**Problem: ten skyrmions under one tunnel-junction electrode**

I want the resistance levels of a synapse cell that stores its weight as the number $n$ of skyrmions under a single electrode, with $n = 0, 1, \dots, 10$. All skyrmions are equal.

The electrode is a rectangle of 400 nm by 160 nm. I divide it into 5 columns and 2 rows of square sites, each holding at most one centred skyrmion. The reference layer is uniformly magnetized along $+z$, and so is the free layer outside the skyrmions. The angle between the local free-layer magnetization and $+z$ is $\theta$.

Model data:

- Assumed magnetoresistance ratio of the uniform states: $T = (R_{AP}-R_P)/R_P$ = 1.5. Here $R_P$ and $R_{AP}$ are the resistances of the whole junction with the free layer uniformly parallel and antiparallel to the reference layer.
- Assumed resistance-area product of the parallel state: $\rho_P$ = 100 Ω µm².
- Assumed skyrmion radius, at which $\theta = \pi/2$: $a$ = 25 nm.
- Assumed full wall width: $w$ = 10 nm. Across the wall $\theta$ falls linearly from $\pi$ to $0$; inside it $\theta = \pi$, outside it $\theta = 0$.
- Read voltage: $V$ = 50 mV.
- Assumed error of the read current: Gaussian, zero mean, standard deviation $\sigma$ = 0.1 µA at every level.

Questions:

1. What is the resistance when reversed cores fill an effective fraction $f$ of the junction?
2. By how much does one skyrmion raise the resistance?
3. What are the eleven levels, and are they evenly spaced?
4. A cell reads 1800 Ω. How many skyrmions does it hold?
5. With current thresholds halfway between neighbouring levels, how often is a level misread?

**Solution**

**1. From local conduction to the diluted ratio**

I make three premises. Each metal electrode is an equipotential, so every patch of barrier sees the same voltage. The current through a patch is ohmic and depends only on the local $\theta$. The conductance per area is linear in $\cos\theta$:

$$g(\theta) = \frac{g_P+g_{AP}}{2} + \frac{g_P-g_{AP}}{2}\cos\theta .$$

Here $g_P = 1/\rho_P$, and the definition of $T$ gives $g_{AP} = g_P/(1+T)$. I rewrite the law as

$$g(\theta) = g_P - (g_P-g_{AP})\,\frac{1-\cos\theta}{2}.$$

The patches conduct in parallel, so I integrate over the junction area $A$:

$$G = g_P A - (g_P-g_{AP})\int \frac{1-\cos\theta}{2}\,dA .$$

The integral is an area. A fully reversed patch counts with weight 1, a patch in the middle of a wall with weight 1/2, and the background with weight 0. This fixes the effective fraction:

$$f = \frac{1}{A}\int\frac{1-\cos\theta}{2}\,dA .$$

With it,

$$G = A\left[(1-f)\,g_P + f\,g_{AP}\right] = \frac{1}{R_P}\left[1-f+\frac{f}{1+T}\right].$$

Inverting gives

$$\frac{R}{R_P} = \frac{1+T}{1+(1-f)T},$$

and subtracting 1 gives the diluted magnetoresistance:

$$\boxed{\frac{R-R_P}{R_P} = \frac{fT}{1+(1-f)T}}$$

At $f=0$ it vanishes, and at $f=1$ it returns $T$.

**The effective area of one skyrmion.** I put $u = r-a$ in the wall, where $r$ is the distance from the skyrmion's centre. The linear profile is $\theta = \pi(1/2-u/w)$, so $\cos\theta = \sin(\pi u/w)$. The reversed disc inside the wall has radius $a-w/2$. Adding the wall,

$$s = \pi\left(a-\frac w2\right)^2 + 2\pi\int_{-w/2}^{w/2}(a+u)\,\frac{1-\sin(\pi u/w)}{2}\,du .$$

The terms odd in $u$ integrate to zero. The two that remain are

$$\int_{-w/2}^{w/2} a\,du = aw, \qquad \int_{-w/2}^{w/2}u\sin\frac{\pi u}{w}\,du = \frac{2w^2}{\pi^2}.$$

Hence

$$s = \pi\left(a-\frac w2\right)^2+\pi aw-\frac{2w^2}{\pi} = \pi\left[a^2+w^2\left(\frac14-\frac{2}{\pi^2}\right)\right].$$

The terms linear in $w$ cancel: the wall removes reversed area inside $r=a$ and adds it outside. The quadratic remainder is positive, because the outer half of the wall has the larger circumference.

**2. One skyrmion**

The areas are

- $A$ = (400 nm)(160 nm) = 0.0640 µm²,
- $s$ = 1978 nm².

A skyrmion with its wall has the outer diameter $2a+w$ = 60 nm. The site edge is 80 nm, so ten skyrmions fit without overlap and their effective areas add. One of them fills

$f_1 = s/A$ = (1978 nm²)/(64000 nm²) = 0.03091.

The parallel resistance is

$R_P = \rho_P/A$ = (100 Ω µm²)/(0.0640 µm²) = 1562.5 Ω.

The boxed formula with $f=f_1$ gives a relative change of 1.89 %, or

$R_1-R_P$ = 29.5 Ω.

Had I averaged the two resistances by area, I would have found $f_1T$ = 4.64 %. That average describes regions in series. For regions in parallel it is too large by the factor $1+(1-f_1)T$ = 2.45: the unreversed background keeps carrying current around the core.

Averaging the resistances by area is compared with parallel conduction in the plot of the relative resistance change against $f$, at fixed $T$ = 1.5. The two agree only at $f=0$ and $f=1$; in between, the parallel result sags below the straight line of the average. At the fraction filled by ten skyrmions it gives 22.8 % instead of 46.4 %.

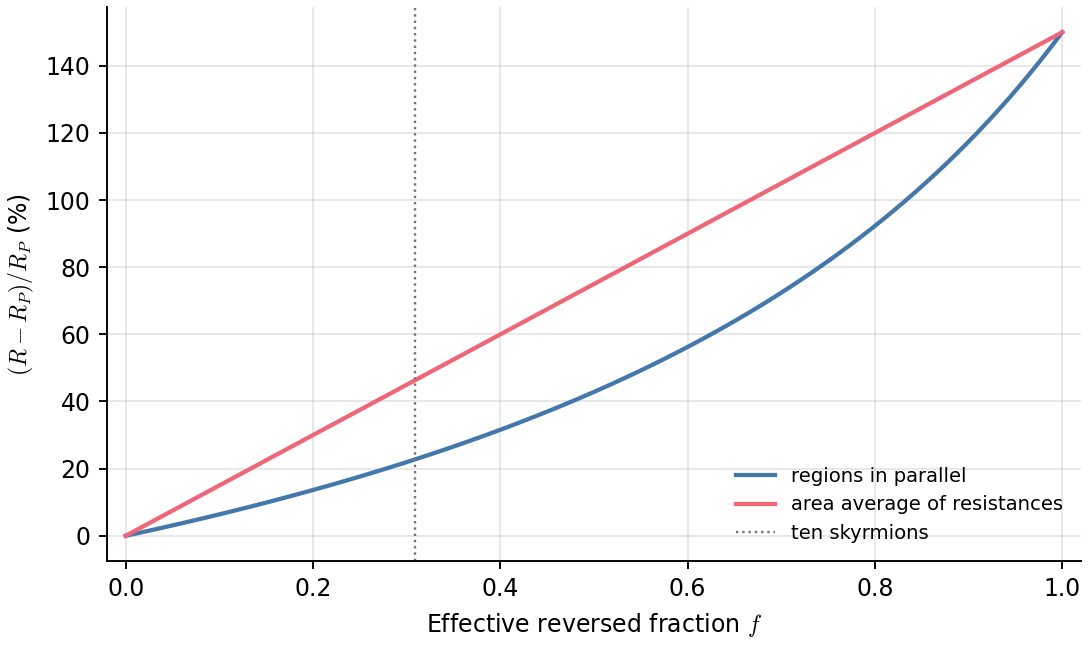

The background also sets a ceiling. For $T\to\infty$ at fixed $f$, the boxed formula tends to $f/(1-f)$. One skyrmion of this size therefore raises the resistance by less than 3.19 %, whatever the finite value of $T$.

**3. The eleven levels**

For $n$ skyrmions $f = nf_1$. I define

$$q = \frac{f_1T}{1+T}, \qquad G_n = \frac{1-nq}{R_P}, \qquad R_n = \frac{R_P}{1-nq}.$$

For this cell $q$ = 0.01855. The read current is $I_n = VG_n$.

| $n$ | $nf_1$ | $R_n$ (Ω) | $(R_n-R_P)/R_P$ (%) | $I_n$ (µA) |
|---:|---:|---:|---:|---:|
| 0 | 0 | 1562.5 | 0 | 32.00 |
| 1 | 0.031 | 1592.0 | 1.89 | 31.41 |
| 2 | 0.062 | 1622.7 | 3.85 | 30.81 |
| 3 | 0.093 | 1654.6 | 5.89 | 30.22 |
| 4 | 0.124 | 1687.7 | 8.01 | 29.63 |
| 5 | 0.155 | 1722.2 | 10.22 | 29.03 |
| 6 | 0.185 | 1758.2 | 12.52 | 28.44 |
| 7 | 0.216 | 1795.6 | 14.92 | 27.85 |
| 8 | 0.247 | 1834.7 | 17.42 | 27.25 |
| 9 | 0.278 | 1875.6 | 20.04 | 26.66 |
| 10 | 0.309 | 1918.3 | 22.77 | 26.06 |

The conductance falls by the same amount $q/R_P$ with each skyrmion. The resistance steps are unequal:

$$R_{n+1}-R_n = \frac{R_P\,q}{(1-nq)\,[1-(n+1)q]}.$$

Both factors in the denominator shrink as $n$ grows, so the steps widen. The ratio of the tenth step to the first is

$$\frac{1-q}{(1-9q)(1-10q)},$$

which is 1.45 here. If I take the conductance as the synaptic weight, the weight is linear in the skyrmion count; if I take the resistance, it is not.

**4. Counting from a reading**

I solve $R = R_P/(1-nq)$ for the count:

$$n = \frac{1}{q}\left(1-\frac{R_P}{R}\right).$$

For $R$ = 1800 Ω the ratio $R_P/R$ is (1562.5 Ω)/(1800 Ω) = 0.8681, and $n$ = 7.11. The nearest level is $n$ = 7. The reading lies 0.11 of a conductance step away from it, inside the half step that separates a level from its threshold.

**5. Misreading a level**

Neighbouring currents differ by

$$\delta I = \frac{V}{R_P}\,\frac{f_1T}{1+T}.$$

With the numbers, $\delta I$ = (50 mV)/(1562.5 Ω) × 0.01855 = 0.594 µA.

An inner level, $1\le n\le 9$, is misread when the current error exceeds $\delta I/2$ in either direction. The two Gaussian tails add up to

$$p = \operatorname{erfc}\!\left(\frac{\delta I}{2\sqrt2\,\sigma}\right).$$

The threshold lies $\delta I/(2\sigma)$ = (0.594 µA)/(2 × 0.1 µA) = 2.97 standard deviations from the level, which gives $p$ = 0.300 %.

The end levels $n=0$ and $n=10$ have one threshold each and are misread with probability $p/2$. If all eleven levels are equally frequent, the mean is

$$\bar p = \frac{9p+2(p/2)}{11} = \frac{10}{11}\,p,$$

or 0.273 %.

A larger $T$ at fixed $R_P$ widens the current step, but the step stays below $Vf_1/R_P$ = 0.989 µA, since $T/(1+T)<1$. A larger effective area widens it in proportion to $s$, as long as the ten skyrmions still fit on their sites.

**Results for the model cell**

- One skyrmion raises the resistance by 1.89 %, ten raise it by 22.8 %; uniform reversal would raise it by 150 %.
- The eleven levels are evenly spaced in conductance and current, and spread out towards high resistance.
- The reading of 1800 Ω corresponds to 7 skyrmions.
- The mean misread probability is 0.273 %.